# Tie-line reversal of W on Si₃N₄: a one-particle model

I want a model in which the reaction enthalpy and entropy are strictly constant, so that the reversal temperature and its error come out in closed form. I compare two reactions, each written for two nitrogen atoms:

$$\tfrac52\,\mathrm{W}+\tfrac12\,\mathrm{Si_3N_4}\rightarrow\tfrac12\,\mathrm{W_5Si_3}+\mathrm{N_2}(g)$$

$$\tfrac92\,\mathrm{M}+\tfrac12\,\mathrm{Si_3N_4}\rightarrow\tfrac12\,\mathrm{M_5Si_3}+2\,\mathrm{MN}$$

The first releases gas at $p=1$ bar. The second is all-solid, with a model metal M. I let only the phases written in each reaction compete. $\Delta$ means products minus reactants, so $\Delta G>0$ keeps the metal–Si₃N₄ pair stable, and $\Delta G<0$ replaces it by the products.

## The model

I treat the two nitrogen atoms as one classical point particle of mass $m$.

- In Si₃N₄ it sits in its own cell. It moves freely along a length $\ell$ and is held in the two transverse directions by springs of stiffness $\kappa$.
- In MN it sits in a cell of the same kind, with $\ell'$ and $\kappa'$.
- As N₂ it is an ideal gas particle at pressure $p$.

All other atoms contribute a fixed energy. The pressure–volume term of the solids is set to zero. The energy difference with the particle at rest is $\varepsilon_g$ for the gas reaction and $\varepsilon_s$ for the all-solid one.

## Free energies

The momentum integral gives the same factor $\Lambda^{-3}=(2\pi m k_BT)^{3/2}/h^3$ in every state. The position integral over the Si₃N₄ cell is

$$v=\ell\left(\int_{-\infty}^{\infty}e^{-\kappa x^2/2k_BT}\,dx\right)^2=\frac{2\pi\ell k_BT}{\kappa},$$

so the cell contributes $-k_BT\ln(v/\Lambda^3)$. For $N$ gas particles the constant-pressure partition function is

$$\frac{p}{k_BT}\int_0^\infty \frac{V^N}{N!\,\Lambda^{3N}}\,e^{-pV/k_BT}\,dV=\left(\frac{k_BT}{p\Lambda^3}\right)^N .$$

Each gas particle therefore contributes $-k_BT\ln(v_g/\Lambda^3)$ with $v_g=k_BT/p$.

Both volumes are proportional to $T$, so their ratio is constant:

$$\Delta G_g=\varepsilon_g-k_BT\ln\frac{\kappa}{2\pi p\ell},\qquad
\Delta G_s=\varepsilon_s-k_BT\ln\frac{\kappa\ell'}{\kappa'\ell}.$$

From $\Delta S=-\partial\Delta G/\partial T$ and $\Delta H=\Delta G+T\Delta S$ I read off

$$\Delta H_g=\varepsilon_g,\quad \Delta S_g=k_B\ln\frac{\kappa}{2\pi p\ell};\qquad
\Delta H_s=\varepsilon_s,\quad \Delta S_s=k_B\ln\frac{\kappa\ell'}{\kappa'\ell}.$$

The mass and Planck's constant have cancelled. The gas entropy compares the volume per gas particle with the volume explored in a cell. The all-solid entropy compares two cells, and it vanishes when $\ell/\kappa=\ell'/\kappa'$.

## Reversal temperature and error

For $\Delta H$ and $\Delta S$ of the same sign, $\Delta G=0$ gives

$$T^*=\frac{\Delta H}{\Delta S}.$$

With $\Delta S>0$ the products are stable above $T^*$; with $\Delta S<0$ they are stable below it.

Now suppose my estimate of $\Delta G$ is too high by a constant $d$. Its zero lies at $(\Delta H+d)/\Delta S$, so

$$\delta T^*=\frac{d}{\Delta S},\qquad |\delta T^*|=\frac{|d|}{|\Delta S|},\qquad \frac{|\delta T^*|}{T^*}=\frac{|d|}{|\Delta H|}.$$

This is exact for a constant $d$, as long as the shifted zero stays at positive temperature. $\Delta H$, $\Delta S$ and $d$ must refer to the same amount of reaction.

## Numbers

All parameters here are assumed, so the results belong to the model and not to the real films. For the Si₃N₄ cell I assume $\kappa=$ 3 eV/Å² and $\ell=$ 0.1 nm. For the MN cell I assume $\kappa'=$ 2.4 eV/Å² and $\ell'=$ 0.12 nm. The assumed energies are $\varepsilon_g=$ 1.6 eV and $\varepsilon_s=$ 45 meV, and the assumed error bound is $|d|\le$ 20 meV, the same for both reactions.

| Quantity | Gas released | All-solid |
|---|---:|---:|
| $\Delta S/k_B$ | 13.5 | 0.405 |
| $\Delta S$ (meV/K) | 1.17 | 0.0349 |
| $T^*$ (K) | 1371 | 1288 |
| largest shift (K) | 17.1 | 572 |
| lowest estimate of $T^*$ (K) | 1353 | 715.5 |
| highest estimate of $T^*$ (K) | 1388 | 1860 |

The same energy error moves the all-solid reversal 33.4 times as far. This factor is $\Delta S_g/\Delta S_s$.

The shift of the zero of $\Delta G$ to $(\Delta H+d)/\Delta S$ is plotted against $d$ for both reactions, with the cells and energies assumed above and the gas at $p=1$ bar. Between the error bounds of $\pm$20 meV the gas-releasing line stays nearly flat, while the all-solid line climbs steeply. Towards negative $d$ the all-solid line reaches zero temperature at $d=-\varepsilon_s$.

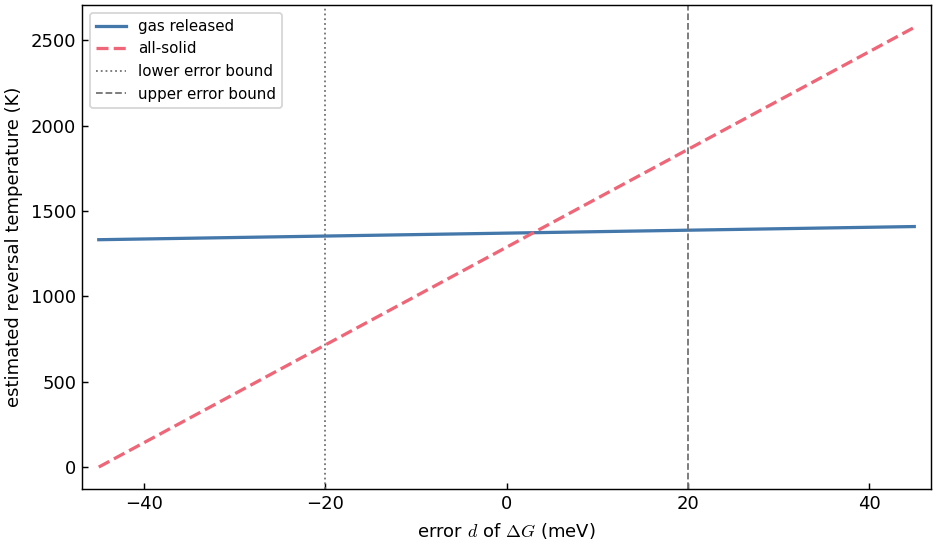

The all-solid case also has a sharper failure. If $d\le-\varepsilon_s$, the estimated $\Delta G_s$ has no zero at positive temperature, and the reversal vanishes from the prediction. An error of $-$45 meV is enough for that here; the gas reaction needs $-$1.6 eV.

## When the error sits in the entropy

I now let the estimates be $\Delta H+d_H$ and $\Delta S+d_S$, with $\Delta S+d_S$ of the same sign as $\Delta S$. Subtracting the true $T^*$ gives

$$\delta T^*=\frac{d_H-T^*d_S}{\Delta S+d_S}.$$

The numerator is the error of $\Delta G$ at $T^*$. The rule $|d|/|\Delta S|$, with $d$ taken at $T^*$, is thus the leading term for $|d_S|\ll|\Delta S|$.

The model supplies a case. I assume that the stiffness of the Si₃N₄ cell is overestimated by a factor $f=$ 1.1. Then $d_H=0$ and $d_S=k_B\ln f$ in both reactions.

| Fall of $T^*$ | Gas released | All-solid |
|---|---:|---:|
| exact (K) | 9.57 | 245 |
| leading term (K) | 9.64 | 303 |

The leading term overstates the fall in both columns, because it leaves the positive $d_S$ out of the denominator.

## Nitrogen pressure

The pressure enters $\Delta S_g$ but not $\Delta H_g$:

$$T_g^*(p)=\frac{\varepsilon_g}{k_B\ln[\kappa/(2\pi p\ell)]}.$$

Lowering $p$ from 1 bar to 100 Pa brings the gas-releasing reversal down from 1371 K to 907.7 K. The largest shift for the same error bound shrinks from 17.1 K to 11.3 K. The all-solid reversal does not depend on $p$, since the solids carry no pressure–volume term.

## Comparison with the general statement

For constant $\Delta H$ and $\Delta S$ of equal sign, the stable pair changes at $\Delta H/\Delta S$, and a constant error $d$ in $\Delta G$ shifts that temperature by $|d|/|\Delta S|$ in magnitude. The model reproduces both statements without approximation.

It also gives the condition for the contrast between the two classes. At equal $|d|$, the all-solid reversal is the less certain one when

$$\left|\ln\frac{\kappa\ell'}{\kappa'\ell}\right|<\left|\ln\frac{\kappa}{2\pi p\ell}\right|.$$

The chosen cells meet this condition: they differ in explored volume by a factor of 1.50, while the gas particle at 1 bar has 7.65 × 10⁵ times the volume of the Si₃N₄ cell.